**Lecturer:** Here is the problem. A model a-plane GaN film of thickness $t=$ 2 µm is cut into a rectangle with $L_x=$ 5 mm along the c axis and $L_y=$ 6 mm along the m axis. Take these as principal axes, with assumed resistivities $\rho_x=$ 0.02 Ω cm and $\rho_y=$ 0.03 Ω cm. A current $I=$ 1 mA enters at corner $(0,0)$ and leaves at $(L_x,0)$. Find the voltage $V(0,L_y)-V(L_x,L_y)$ and its ratio $R$ to $I$. The film is homogeneous, the contacts are points, and the current is uniform through the thickness.

**Student:** Why not use one sheet resistance, $\sqrt{R_xR_y}$, and forget the axes?

**Lecturer:** Let's derive $R$ and then test that. With $R_x=\rho_x/t$ and $R_y=\rho_y/t$, the sheet current densities are $K_x=-\partial_xV/R_x$ and $K_y=-\partial_yV/R_y$. Charge conservation gives

$$\frac{1}{R_x}\frac{\partial^2V}{\partial x^2}+\frac{1}{R_y}\frac{\partial^2V}{\partial y^2}=0 .$$

No current crosses the sides $x=0$, $x=L_x$ and $y=L_y$. Up to a constant, therefore,

$$V=\sum_{n\ge1}a_n\cos\frac{n\pi x}{L_x}\cosh[k_n(L_y-y)],\qquad k_n=\frac{n\pi}{L_x}\sqrt{\frac{R_y}{R_x}} .$$

**Student:** And the corners? A delta function at the end of an interval is ambiguous.

**Lecturer:** Put both contacts on the edge $y=0$, just inside its ends, and let them move to the corners. Each then carries the full current. Projecting $K_y(x,0)$ on $\cos(n\pi x/L_x)$ gives

$$\frac{L_x}{2}\,\frac{a_nk_n\sinh(k_nL_y)}{R_y}=I\,[1-(-1)^n] .$$

Even terms vanish. For odd $n$,

$$a_n=\frac{4I\sqrt{R_xR_y}}{n\pi\sinh(k_nL_y)} .$$

On the far side the cosh is 1, and each odd cosine drops by 2 from $x=0$ to $x=L_x$. Hence

$$R=\frac{8}{\pi}\sqrt{R_xR_y}\sum_{n\ \mathrm{odd}}\frac{1}{n\sinh(n\pi\lambda)},\qquad \lambda=\frac{L_y}{L_x}\sqrt{\frac{R_y}{R_x}} .$$

**Student:** How do I know the root in $\lambda$ isn't upside down?

**Lecturer:** Shrink $L_y$ to a narrow strip. Since $\sinh z\ge z$, each summand times $\lambda$ is at most $1/(\pi n^2)$, so the limit can be taken term by term. With $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$,

$$\lambda R\to\sqrt{R_xR_y},\qquad\text{so}\qquad \frac{R}{R_xL_x/L_y}\to1 .$$

That is the resistance of a strip along $x$. The inverted root would leave $R_y$ there instead.

**Student:** Fine. Numbers, then.

**Lecturer:** Dividing by the thickness:

- $R_x=$ 100 Ω and $R_y=$ 150 Ω
- $\sqrt{R_xR_y}=$ 122 Ω
- $\lambda=$ 1.47, a pure number

The $n=1$ term gives 6.16 Ω, and the later terms add 2.0 × 10⁻⁴ Ω. So

$R=$ 6.16 Ω, and $V(0,L_y)-V(L_x,L_y)=IR=$ 6.16 mV.

**Student:** And my single sheet resistance?

**Lecturer:** It replaces $\lambda$ by $L_y/L_x=$ 1.20 and keeps the prefactor. You would predict 14.4 Ω, which is 2.33 times the result for the anisotropic film. The geometric mean sets the scale of $R$, but the ratio $R_y/R_x$ also changes the effective shape of the rectangle.

$R$ is plotted here on a logarithmic scale against $L_y$, with $L_x=$ 5 mm, $R_x=$ 100 Ω and $R_y=$ 150 Ω held fixed. For a narrow strip the anisotropic result joins $R_xL_x/L_y$, and for a wider film it falls far below that line. Your single sheet resistance gives too large an $R$ throughout, by a factor that grows with $L_y$.

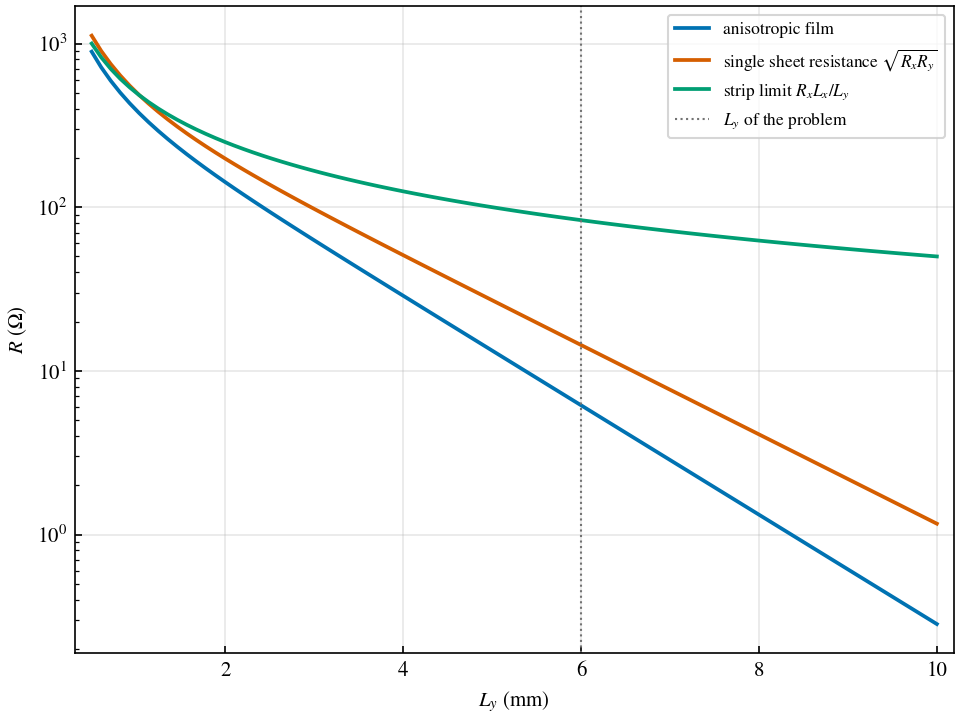

